\section*{Intermediate coupling in $f^2$: the $J=0$ block and the effective $g$ factor}

\subsection*{Premises and conventions}

Two electrons occupy one shell of orbital quantum number $l\ge 1$; $l=3$ gives $f^2$. The ion is free, other configurations are left out, and the Hamiltonian is
\begin{equation}
H=H_{0}+H_{\mathrm{so}},\qquad H_{\mathrm{so}}=\zeta\sum_{i=1}^{2}\mathbf l_i\cdot\mathbf s_i ,\qquad \zeta>0 .
\label{eq:H}
\end{equation}
Angular momenta are in units of $\hbar$. $H_0$ holds the central field and the electron repulsion; it is independent of spin and invariant under rotation. The energy of a term of $H_0$ is written $E_P$, $E_S$, $E_H$, $E_F$, $E_G$ for ${}^3P$, ${}^1S$, ${}^3H$, ${}^3F$, ${}^1G$. A weak magnetic field $B$ along $z$ adds
\begin{equation}
H_Z=\mu_B B\,(L_z+2S_z),
\label{eq:Z}
\end{equation}
with the spin factor set to 2. For $J\ge1$ the effective factor $g$ is defined by the first-order shift $g\mu_B B M$ of the sublevel $M$ of a level that is separated from all others. A level with $J=0$ has no such factor.

\subsection*{Results}

\textbf{1. The $J=0$ block.} In the basis $({}^3P_0,{}^1S_0)$, with a suitable phase,
\begin{equation}
H^{(0)}=\begin{pmatrix}E_P-\zeta & \sqrt{l(l+1)}\,\zeta\\ \sqrt{l(l+1)}\,\zeta & E_S\end{pmatrix}.
\label{eq:J0}
\end{equation}
For $f^2$ the coupling is $2\sqrt3\,\zeta$, and with $D=E_S-E_P+\zeta$ the energies are
\begin{equation}
E_\pm=\frac{E_P+E_S-\zeta}{2}\pm\sqrt{\frac{D^2}{4}+12\,\zeta^2}.
\label{eq:Epm}
\end{equation}
The lower state is $\cos\theta\,|{}^3P_0\rangle-\sin\theta\,|{}^1S_0\rangle$, where
\begin{equation}
\cos2\theta=\frac{D}{\sqrt{D^2+48\zeta^2}},\qquad \sin2\theta=\frac{4\sqrt3\,\zeta}{\sqrt{D^2+48\zeta^2}},\qquad 0<\theta<\frac{\pi}{2}.
\label{eq:theta}
\end{equation}
For $f^{12}$, $\zeta$ is replaced by $-\zeta$ and the term energies are those of $f^{12}$; the diagonal element of ${}^3P_0$ is then $E_P+\zeta$.

\textbf{2. The $J=4$ block of $f^2$.} In the basis $({}^3H_4,{}^3F_4,{}^1G_4)$, with suitable phases,
\begin{equation}
H^{(4)}=\begin{pmatrix}\varepsilon_H&0&a\zeta\\0&\varepsilon_F&b\zeta\\a\zeta&b\zeta&E_G\end{pmatrix},\quad
\begin{aligned}\varepsilon_H&=E_H-3\zeta, & a^2&=\tfrac{10}{3},\\ \varepsilon_F&=E_F+\tfrac32\zeta, & b^2&=\tfrac{11}{3}.\end{aligned}
\label{eq:J4}
\end{equation}

\textbf{3. The effective $g$.} A level $\sum_i c_i|S_iL_iJM\rangle$ with $J\ge1$ and $\sum_i|c_i|^2=1$ has
\begin{equation}
g=\sum_i|c_i|^2g_i,\qquad g_i=\frac32+\frac{S_i(S_i+1)-L_i(L_i+1)}{2J(J+1)} .
\label{eq:g}
\end{equation}
For $J=4$ in $f^2$ this becomes
\begin{equation}
g=\frac45+\frac{9}{20}|c_F|^2+\frac15|c_G|^2 .
\label{eq:g4}
\end{equation}

\subsection*{Proof: terms and spin-orbit elements}

\textbf{Terms.} Exchange of the two electrons multiplies an orbital pair state of total $L$ by $(-1)^{2l-L}=(-1)^L$. The spin state is antisymmetric for $S=0$ and symmetric for $S=1$. The Pauli principle therefore pairs even $L$ with $S=0$ and odd $L$ with $S=1$, and each term occurs once. Since $H_0$ commutes with $\mathbf L$ and $\mathbf S$, it is diagonal in the terms. The levels with $J=0$ are ${}^3P_0$ and ${}^1S_0$. For $l=3$, those with $J=4$ are ${}^3H_4$, ${}^3F_4$ and ${}^1G_4$.

\textbf{Singlets.} Each $\mathbf s_i$ is a vector operator in spin space, and a vector operator has no element between two states with $S=0$. Hence $H_{\mathrm{so}}$ vanishes between singlets.

\textbf{Triplets.} The difference $\mathbf s_1-\mathbf s_2$ changes sign when the spins are exchanged, while triplet spin states do not. Its elements between triplet states vanish, so $\mathbf s_1$ and $\mathbf s_2$ both act there as $\mathbf S/2$. Between triplets,
\begin{equation}
H_{\mathrm{so}}\;\to\;\frac{\zeta}{2}\,\mathbf L\cdot\mathbf S=\frac{\zeta}{4}\left[J(J+1)-L(L+1)-S(S+1)\right].
\label{eq:trip}
\end{equation}
This operator is diagonal in $L$, so ${}^3H_4$ and ${}^3F_4$ have no direct coupling. The diagonal elements are $-\zeta$ for ${}^3P_0$, $-3\zeta$ for ${}^3H_4$ and $\tfrac32\zeta$ for ${}^3F_4$.

\textbf{Eigenvalues of $H_{\mathrm{so}}$.} The remaining elements follow from the eigenvalues of $H_{\mathrm{so}}$ alone. For one electron, $\mathbf l\cdot\mathbf s=\tfrac12[j(j+1)-l(l+1)-\tfrac34]$, so its energy is
\begin{equation}
\frac{l}{2}\zeta\ \text{ for } j=l+\tfrac12,\qquad -\frac{l+1}{2}\zeta\ \text{ for } j=l-\tfrac12 .
\label{eq:one}
\end{equation}
Two electrons with the same $j$ form antisymmetric states for even $J$, because the exchange factor is $(-1)^{2j-J}$ and $2j$ is odd. Two electrons with different $j$ form each $J$ from $|j-j'|$ to $j+j'$ once.

\textbf{Coupling for $J=0$.} Here $j=j'$, and the two pairs have energies $l\zeta$ and $-(l+1)\zeta$. The determinant of $H_{\mathrm{so}}$ in this block is thus $-l(l+1)\zeta^2$. In the $LS$ basis the diagonal is $(-\zeta,0)$, so the determinant is $-|\langle{}^3P_0|H_{\mathrm{so}}|{}^1S_0\rangle|^2$. Therefore
\begin{equation}
|\langle{}^3P_0|H_{\mathrm{so}}|{}^1S_0\rangle|=\sqrt{l(l+1)}\,\zeta .
\label{eq:off0}
\end{equation}
The phase of one basis state makes the element positive, which proves \eqref{eq:J0}.

\textbf{Diagonalisation for $J=0$.} The characteristic equation $(E_P-\zeta-E)(E_S-E)=12\zeta^2$ has the roots \eqref{eq:Epm}. The normalised state $\cos\theta\,|{}^3P_0\rangle-\sin\theta\,|{}^1S_0\rangle$ has the mean energy
\begin{equation}
\frac{E_P+E_S-\zeta}{2}-\frac D2\cos2\theta-2\sqrt3\,\zeta\sin2\theta .
\label{eq:mean}
\end{equation}
With \eqref{eq:theta} this equals $E_-$. A normalised state whose mean energy is the lowest eigenvalue is an eigenstate of it, so \eqref{eq:theta} is proved.

\textbf{Couplings for $J=4$.} For $l=3$ the one-electron energies are $-2\zeta$ ($j=\tfrac52$) and $\tfrac32\zeta$ ($j=\tfrac72$). The three states with $J=4$ have the energies $-4\zeta$, $-\tfrac12\zeta$ and $3\zeta$. Let $a\zeta$ and $b\zeta$ be the elements of ${}^1G_4$ with ${}^3H_4$ and ${}^3F_4$. The phases of the two triplet states make both non-negative. The trace of the square and the determinant of $H_{\mathrm{so}}$ do not depend on the basis, so
\begin{equation}
9+\frac94+2(a^2+b^2)=16+\frac14+9,\qquad 3b^2-\frac32a^2=(-4)\left(-\frac12\right)3=6 .
\label{eq:inv}
\end{equation}
The first equation gives $a^2+b^2=7$. Inserting $a^2=7-b^2$ in the second gives $\tfrac92b^2=\tfrac{33}{2}$, hence $b^2=\tfrac{11}{3}$ and $a^2=\tfrac{10}{3}$. This proves \eqref{eq:J4}.

\textbf{The shell $f^{12}$.} Write $H_{\mathrm{so}}=\sum_{\alpha\beta}h_{\alpha\beta}a^\dagger_\alpha a_\beta$. By \eqref{eq:one} the trace of $h$ is $(2l+2)\tfrac l2\zeta-2l\,\tfrac{l+1}{2}\zeta=0$. Reordering gives $-\sum_{\alpha\beta}h_{\alpha\beta}a_\beta a^\dagger_\alpha$, so holes have the one-particle matrix $-h^{T}=-h^*$. Time reversal, a unitary matrix times complex conjugation, leaves $\mathbf l\cdot\mathbf s$ unchanged; that unitary matrix turns $-h^*$ into $-h$. The same step turns $-\mathbf l^*$ and $-\mathbf s^*$ into $+\mathbf l$ and $+\mathbf s$. Two holes thus have the usual $L$ and $S$, with $-\zeta$ in place of $\zeta$.

\subsection*{Proof: the $g$ factor}

$\mathbf L$ and $\mathbf S$ commute with $\mathbf L^2$ and $\mathbf S^2$. Hence $L_z+2S_z$ has no element between terms that differ in $L$ or $S$, and each term of $f^2$ occurs once. The cross products $c_i^*c_k$ with $i\ne k$ drop out of the first-order shift.

Within one term, $\mathbf L+2\mathbf S=\mathbf J+\mathbf S$. By the projection theorem for vector operators, $\mathbf S$ acts within a level as $\mathbf J\,\langle\mathbf S\cdot\mathbf J\rangle/[J(J+1)]$. From $\mathbf L=\mathbf J-\mathbf S$,
\begin{equation}
\langle\mathbf S\cdot\mathbf J\rangle=\tfrac12\left[J(J+1)+S(S+1)-L(L+1)\right].
\label{eq:SJ}
\end{equation}
This gives $g_i$, and summing $|c_i|^2g_iM$ proves \eqref{eq:g}. For $J=4$ the values are $g_H=\tfrac45$, $g_F=\tfrac54$ and $g_G=1$. Eliminating $|c_H|^2=1-|c_F|^2-|c_G|^2$ yields \eqref{eq:g4}.

\subsection*{Closed form for the lowest $J=4$ level}

The first two rows of the eigenvalue equation of \eqref{eq:J4} read
\begin{equation}
(E-\varepsilon_H)c_H=a\zeta c_G,\qquad (E-\varepsilon_F)c_F=b\zeta c_G .
\label{eq:rows}
\end{equation}
Let $\varepsilon_H<\varepsilon_F$. The lowest eigenvalue is not above $\varepsilon_H$, the smaller of these two diagonal elements. If it equalled $\varepsilon_H$, \eqref{eq:rows} would give $c_G=0$ and then $c_F=0$; the third row would give $c_H=0$, a contradiction. So $E<\varepsilon_H$, and the third row becomes
\begin{equation}
E-E_G=\frac{10}{3}\frac{\zeta^2}{E-\varepsilon_H}+\frac{11}{3}\frac{\zeta^2}{E-\varepsilon_F}.
\label{eq:sec}
\end{equation}
The left side minus the right side increases from $-\infty$ to $+\infty$ for $E<\varepsilon_H$, so there is one root there. With
\begin{equation}
n_H=\frac{10}{3}\frac{\zeta^2}{(E-\varepsilon_H)^2},\qquad n_F=\frac{11}{3}\frac{\zeta^2}{(E-\varepsilon_F)^2},
\label{eq:n}
\end{equation}
the weights $|c_H|^2:|c_F|^2:|c_G|^2$ are $n_H:n_F:1$, and
\begin{equation}
g=\frac{\tfrac45n_H+\tfrac54n_F+1}{n_H+n_F+1}.
\label{eq:gclosed}
\end{equation}

\textbf{Weak coupling.} Let $E_H$ lie below $E_F$ and $E_G$, and let $\zeta\to0$. Then \eqref{eq:sec} gives $E-\varepsilon_H\to-\tfrac{10}{3}\zeta^2/(E_G-E_H)$ to leading order. Thus $n_H\to\tfrac{3}{10}(E_G-E_H)^2/\zeta^2$ and $n_F\to0$, so that
\begin{equation}
g-\frac45\to\frac23\,\frac{\zeta^2}{(E_G-E_H)^2}.
\label{eq:weak}
\end{equation}
The leading shift comes from ${}^1G_4$; ${}^3F_4$ is reached through ${}^1G_4$ and enters at higher order.

\textbf{Strong coupling.} If the three term energies coincide and are set to zero, $E=-4\zeta$. Then $n_H=\tfrac{10}{3}$, $n_F=\tfrac{4}{33}$, and \eqref{eq:gclosed} gives $g=\tfrac67$. This is the factor of one $f$ electron with $j=\tfrac52$, as it must be: for two such electrons the magnetic operator is $\tfrac67(\mathbf j_1+\mathbf j_2)=\tfrac67\mathbf J$.

\subsection*{Numerical illustration: the ground level of a model Pr$^{3+}$ ion}

The Pr$^{3+}$ ion is modelled as a free $f^2$ ion with assumed parameters, given as wavenumbers: $\zeta=$ 750 cm$^{-1}$, $E_F-E_H=$ 4200 cm$^{-1}$ and $E_G-E_H=$ 5700 cm$^{-1}$. Energies are counted from $E_H=0$.

The diagonal elements are $\varepsilon_H=$ −2250 cm$^{-1}$ and $\varepsilon_F=$ 5325 cm$^{-1}$. The root of \eqref{eq:sec} below $\varepsilon_H$ is $E=$ −2487 cm$^{-1}$. Equation \eqref{eq:n} then gives $n_H=$ 33.5 and $n_F=$ 0.0338, and normalisation gives the weights
\begin{equation}
|c_H|^2=0.9700,\qquad |c_G|^2=0.0290,\qquad |c_F|^2=0.0010.
\label{eq:weights}
\end{equation}
The level is mainly ${}^3H_4$, and its larger admixture is ${}^1G_4$. From \eqref{eq:g4},
\begin{equation}
g=\frac45+0.00044+0.00580=0.8062,
\label{eq:gnum}
\end{equation}
where the second term stems from ${}^3F_4$ and the third from ${}^1G_4$. In this model the admixture of ${}^1G_4$ supplies the larger part of the rise of $g$ above the pure ${}^3H_4$ value.

The effective factor $g$ of the lowest $J=4$ level is plotted against $\zeta$, with $E_F-E_H=$ 4200 cm$^{-1}$ and $E_G-E_H=$ 5700 cm$^{-1}$ held fixed; a second curve leaves out the ${}^3F_4$ term of \eqref{eq:g4}. The full curve leads from the pure ${}^3H_4$ value $\tfrac45$ to the strong-coupling value $\tfrac67$, and the model ion at $\zeta=$ 750 cm$^{-1}$ lies still close to the lower limit. The gap between the curves is the contribution of ${}^3F_4$, which is negligible at weak coupling and becomes visible at strong coupling.

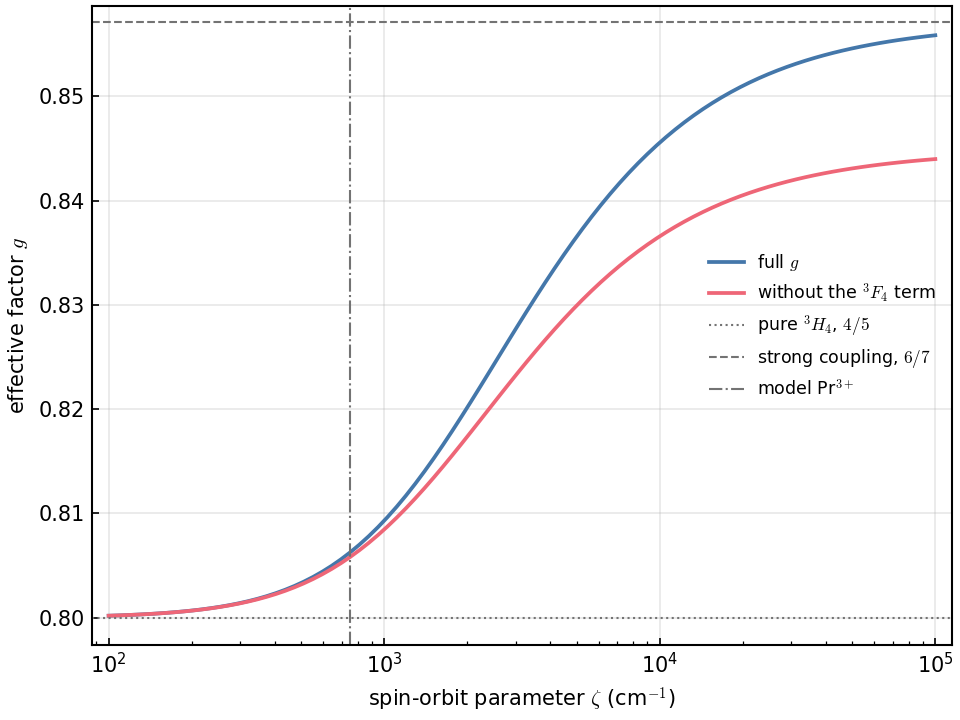

